Slip-flow compression law of a drag stage

What you will derive

A drag stage in the leak tester of a process chamber carries helium as process gas. Its channel is modelled as a plane gap of height h and length L between a fixed wall and a wall that slides along the channel at speed U. The inlet pressure is p₁, the outlet pressure is p₂, and the outlet is closed, so no net gas flows. The claim is

p₂ − p₁ + pₛ ln(p₂/p₁) = 6μUL/h², with pₛ = 6λp/h.

Here μ is the viscosity and λ the mean free path. You will reach this law twice: first by solving for the velocity profile, then by a dissipation argument that needs no solution of the flow equation.

Conventions and shared premises

The x axis points along the wall motion, from inlet to outlet. The y axis runs from the fixed wall at y = 0 to the moving wall at y = h. The local pressure gradient is G = dp/dx, so G > 0 means that pressure rises in the direction of wall motion.

The gas is ideal and isothermal, with a viscosity independent of pressure. The gap is long and wide compared with h, and side leakage is left out. Pressure and density are therefore taken as uniform across the gap, the flow as locally parallel to x, and inertia is dropped.

The mean free path is defined through the viscosity:

λ = (μ/p) √(πkT/(2m)),

where m is the molecular mass, T the temperature and k the Boltzmann constant. At both walls the reflection is diffuse, and the first-order slip condition is used with slip length λ: the velocity difference between wall and gas equals λ times the velocity gradient at the wall.

Pause and predict. Which combination of λ and p stays constant along the channel?

Answer: the product Λ = λp = μ √(πkT/(2m)). It contains only quantities that are fixed at constant temperature. Hence pₛ = 6Λ/h is a constant pressure for a given gas, temperature and gap, and

6λ/h = pₛ/p.

Route A: solve for the velocity profile

Step A1. Balance the forces.

Without inertia, the change of shear stress across the gap balances the pressure gradient:

μ d²u/dy² = G.

Since G does not depend on y, two integrations give

u(y) = Gy²/(2μ) + ay + b.

Pause and predict. Write the two slip conditions before reading on. Take care with the sign at the moving wall.

Answer: at the fixed wall the gas moves ahead of the wall, and at the moving wall it lags behind in pure drag flow. With signs that also hold when G is present,

u(0) = λ u′(0),
U − u(h) = λ u′(h).

Step A2. Find the constants.

The first condition gives b = λa. Put this into the second:

U − Gh²/(2μ) − ah − λa = λ(Gh/μ + a).

Collect the terms in a:

a(h + 2λ) = U − Gh(h + 2λ)/(2μ),

so that

a = U/(h + 2λ) − Gh/(2μ).

The profile is then

u(y) = U(y + λ)/(h + 2λ) − (G/(2μ)) [y(h − y) + λh].

The first term is the drag flow. The second is the backflow driven by the pressure gradient.

Pause and predict. Slip lowers the velocity gradient of the drag flow. Does it also lower the volume that the drag flow carries?

Step A3. Integrate across the gap.

The drag term gives

U(h²/2 + λh)/(h + 2λ) = Uh/2.

The factor h + 2λ cancels, so slip leaves the drag volume unchanged. What the gas loses in speed near the moving wall, it gains near the fixed wall.

The backflow term gives

(G/(2μ))(h³/6 + λh²) = (Gh³/(12μ))(1 + 6λ/h).

Here slip does matter: it raises the backflow by the factor 1 + 6λ/h. The volume flow per unit width is

q = Uh/2 − (Gh³/(12μ))(1 + 6λ/h).

Step A4. Close the outlet.

In the steady state the mass flow is the same at every x, and the closed outlet makes it zero. The mass flow per unit width is ρq, with density ρ = mp/(kT) > 0. Therefore q = 0 at every x, and

G(1 + 6λ/h) = 6μU/h².

Pause and predict. You now need p as a function of x. Which variable should stand on which side?

Step A5. Integrate along the channel.

Replace 6λ/h by pₛ/p and separate the variables:

(1 + pₛ/p) dp = (6μU/h²) dx.

Integrate the left side from p₁ to p₂ and the right side from 0 to L:

p₂ − p₁ + pₛ ln(p₂/p₁) = 6μUL/h².

This completes the first derivation.

Route B: bound the dissipation

This route starts again from the shared premises. It uses neither the profile nor the flow rate of Route A.

Step B1. Choose a symmetric frame.

Measure height from the midplane, z = y − h/2, and move with speed U/2 along x. In this frame the upper wall moves at +U/2 and the lower wall at −U/2. Let v(z) be the gas velocity in this frame. All integrals over z run from −h/2 to h/2.

Pause and predict. The net flow relative to the fixed wall is zero. What is the integral of v over the gap?

Answer: every point of the gap has been given the extra velocity −U/2, so

∫v dz = −hU/2.

Step B2. Write the dissipation.

Let s₊ = U/2 − v(h/2) and s₋ = −U/2 − v(−h/2) be the wall velocity minus the gas velocity at each wall. The slip condition makes the traction of a wall on the gas equal to μs/λ. Slip at a wall thus dissipates the power μs²/λ per unit area. Together with the viscous part, the dissipation per unit plate area is

D = μ∫v′² dz + (μ/λ)(s₊² + s₋²).

Step B3. Use the principle of virtual power.

For any trial velocity w(z), the power of the internal stress equals the power of the wall tractions and of the pressure force:

μ∫v′w′ dz = (μ/λ)[s₊w(h/2) + s₋w(−h/2)] − G∫w dz.

Now change the actual flow v to v + w. The terms of D that are linear in w are

2μ∫v′w′ dz − (2μ/λ)[s₊w(h/2) + s₋w(−h/2)] = −2G∫w dz.

They vanish if w carries no net flow. The terms quadratic in w are sums of squares and cannot be negative. So the actual flow has the least dissipation among all flows with the same wall speeds and the same net flow.

Step B4. Split the flow by symmetry.

Write v = e + o, where e is even in z and o is odd.

Pause and predict. Which of the two parts carries the net flow?

Answer: the even part, because the integral of an odd function over the symmetric gap is zero. Hence ∫e dz = −hU/2.

The dissipation splits as well. The product e′o′ is odd and integrates to zero. At the walls,

s₊² + s₋² = 2e(h/2)² + 2[U/2 − o(h/2)]²,

since the cross terms cancel. The even part therefore has its own dissipation,

Dₑ = μ∫e′² dz + (2μ/λ) e(h/2)².

The flow constraint acts on e alone, so the actual e minimises Dₑ by itself.

Step B5. Link the dissipation to the pressure gradient.

Take w = e in the principle of virtual power. Since s₊ + s₋ = −2e(h/2), it becomes

μ∫e′² dz = −(2μ/λ) e(h/2)² − G∫e dz.

Move the wall term to the left and insert the net flow:

Dₑ = GhU/2.

If you can find the least value of Dₑ, you have G.

Step B6. Find the minimum without a differential equation.

Integrate by parts:

∫e dz = h e(h/2) − ∫z e′ dz.

Pause and predict. The right side is linear in e(h/2) and e′, while Dₑ is a sum of their squares. Which inequality connects the two?

Answer: the Cauchy–Schwarz inequality. Pair √(2/λ) e(h/2) with h√(λ/2), and pair e′ with −z. This gives

(∫e dz)² ≤ (Dₑ/μ)(h²λ/2 + ∫z² dz).

With ∫z² dz = h³/12, the last bracket is (h³/12)(1 + 6λ/h). Insert ∫e dz = −hU/2 and solve for Dₑ:

Dₑ ≥ 3μU²/[h(1 + 6λ/h)].

Equality requires the paired quantities to be proportional: e′ = −cz and e(h/2) = chλ/2 with one constant c. Both conditions hold for

e(z) = (c/2)(h²/4 − z² + hλ),

and c is fixed by the required net flow. The bound is thus attained and is the minimum. Equate it to GhU/2:

G = 6μU/[h²(1 + 6λ/h)].

Step B7. Climb a pressure ladder.

Count the channel length that a rise in pressure costs. With C = h²/(6μU), a small rise dp at pressure p takes the length

dx = C(1 + pₛ/p) dp.

Divide the rise from p₁ to p₂ into n rungs of equal pressure ratio r = K^(1/n), where K = p₂/p₁. The cost per unit of pressure falls as p grows. On each rung it lies between its value at the upper end and its value at the lower end.

Pause and predict. Sum the upper bounds over all rungs. Which part telescopes, and which part is the same on every rung?

Answer: the pressure differences telescope to p₂ − p₁. The slip part contributes pₛ(r − 1) on every rung for the upper bound, and pₛ(1 − 1/r) for the lower bound. So

C[p₂ − p₁ + n pₛ(1 − 1/r)] ≤ L ≤ C[p₂ − p₁ + n pₛ(r − 1)].

As n grows without limit, n(r − 1) and n(1 − 1/r) both tend to ln K. The two bounds close on

L = C[p₂ − p₁ + pₛ ln(p₂/p₁)].

Division by C gives the law again.

Read the law

Write B = 6μUL/h² for the right side. The left side increases with p₂ and is zero at p₂ = p₁, so each B > 0 gives one outlet pressure above p₁. It can be written with the Lambert function W, defined by W(x) exp W(x) = x:

p₂ = pₛ W[(p₁/pₛ) exp((p₁ + B)/pₛ)].

Pause and predict. What remains of the law if p₁ becomes very large while B and pₛ stay fixed?

Answer: a fixed pressure rise. Because ln(p₂/p₁) ≤ (p₂ − p₁)/p₁ ≤ B/p₁, the logarithm tends to zero and p₂ − p₁ tends to B.

In the opposite algebraic limit, p₁ → 0, the law gives p₂ ≤ p₁ exp(B/pₛ). The pressure difference vanishes, and the ratio tends to

p₂/p₁ → exp(B/pₛ) = exp[(UL/h) √(2m/(πkT))].

This exponential is a property of the equation, not a prediction for the gas. Since λ/h = pₛ/(6p), the limit makes λ/h grow without bound, while first-order slip presumes that λ/h is small.

Adopt λ/h ≤ 1/10 as the working limit. Then pₛ/p ≤ 3/5, and the slip share of the integrand 1 + pₛ/p is at most (3/5)/(8/5) = 3/8. The logarithmic term therefore supplies at most 3/8 of B. Within this limit the law describes a pressure rise reduced by slip.

Work through a model stage

Take a gap of 0.5 mm, a channel length of 100 mm, a wall speed of 50 m/s, a temperature of 300 K and an inlet pressure of 500 Pa. The molecular mass is 4 amu. The viscosity is an assumed parameter, 2 × 10⁻⁵ Pa s, so the results below belong to the model.

First compute the constants:

Λ = 0.0198 Pa m
pₛ = 238 Pa
B = 2400 Pa

Check the premises. At the inlet, where λ is largest, λ/h = 0.0792, which is below 1/10. Inertia scales as ρU²/L and viscous force as μU/h², so their ratio is ρUh²/(μL). At the outlet, where the density is largest, this ratio is 0.0252, below 1/20.

Pause and predict. Without slip the outlet would reach p₁ + B = 2900 Pa. Will slip raise or lower this value?

Answer: it lowers it, because slip helps the backflow and leaves the drag volume unchanged. The law gives

p₂ = 2520 Pa, a compression ratio of 5.03.

The reduction equals pₛ ln(p₂/p₁) = 384 Pa, which is a share of 0.160 of B.

The plot below shows the pressure along this channel with and without slip, for helium at 300 K, a gap of 0.5 mm, a wall speed of 50 m/s and an inlet pressure of 500 Pa. Without slip the pressure rises along a straight line. With slip it rises less steeply, most clearly near the inlet where the pressure is lowest, and the distance between the curves at the outlet is the reduction just found.

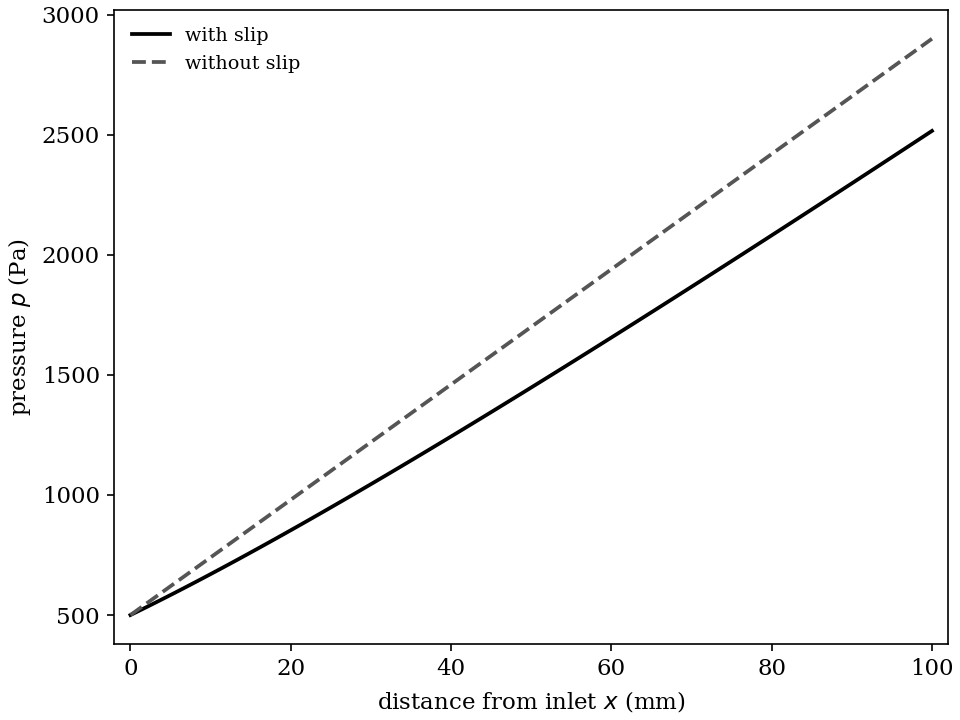

You can test the ladder on the same stage. With 10 rungs between p₁ and p₂, the bounds on the channel length are 98.8 mm and 101 mm. They enclose the given length.

Now try one yourself. How long must the channel be for a compression ratio of 3 from the same inlet pressure?

Solution: put p₂ = 3p₁ into the length form of the law:

L = (h²/(6μU)) (2p₁ + pₛ ln 3) = 52.5 mm.

What each route assumes

Both routes assume:
– an ideal, isothermal gas with viscosity independent of pressure;
– a long, wide gap of constant height, with no side leakage;
– locally parallel flow without inertia, and uniform pressure across the gap;
– diffuse walls with first-order slip of length λ, and λ/h small;
– a steady state with zero net mass flow.

Route A also assumes that the stress balance holds at each point of the gap and that the velocity can be differentiated twice. It imposes the slip conditions directly on the solution. Its last step needs the antiderivative of 1 + pₛ/p.

Route B replaces the pointwise balance by the principle of virtual power for all trial velocities with square-integrable gradients. It needs λ > 0, because the wall dissipation contains μ/λ; the case without slip follows as the limit λ → 0 of the result. It also needs equal slip lengths at the two walls, since the cross terms in the even and odd split cancel for that reason. Its last step needs a cost per unit of pressure that falls as pressure rises, which 1 + pₛ/p satisfies for pₛ > 0.

The routes share their physical model but obtain the local pressure gradient by different means: one from a solved profile, the other from an attained lower bound on dissipation.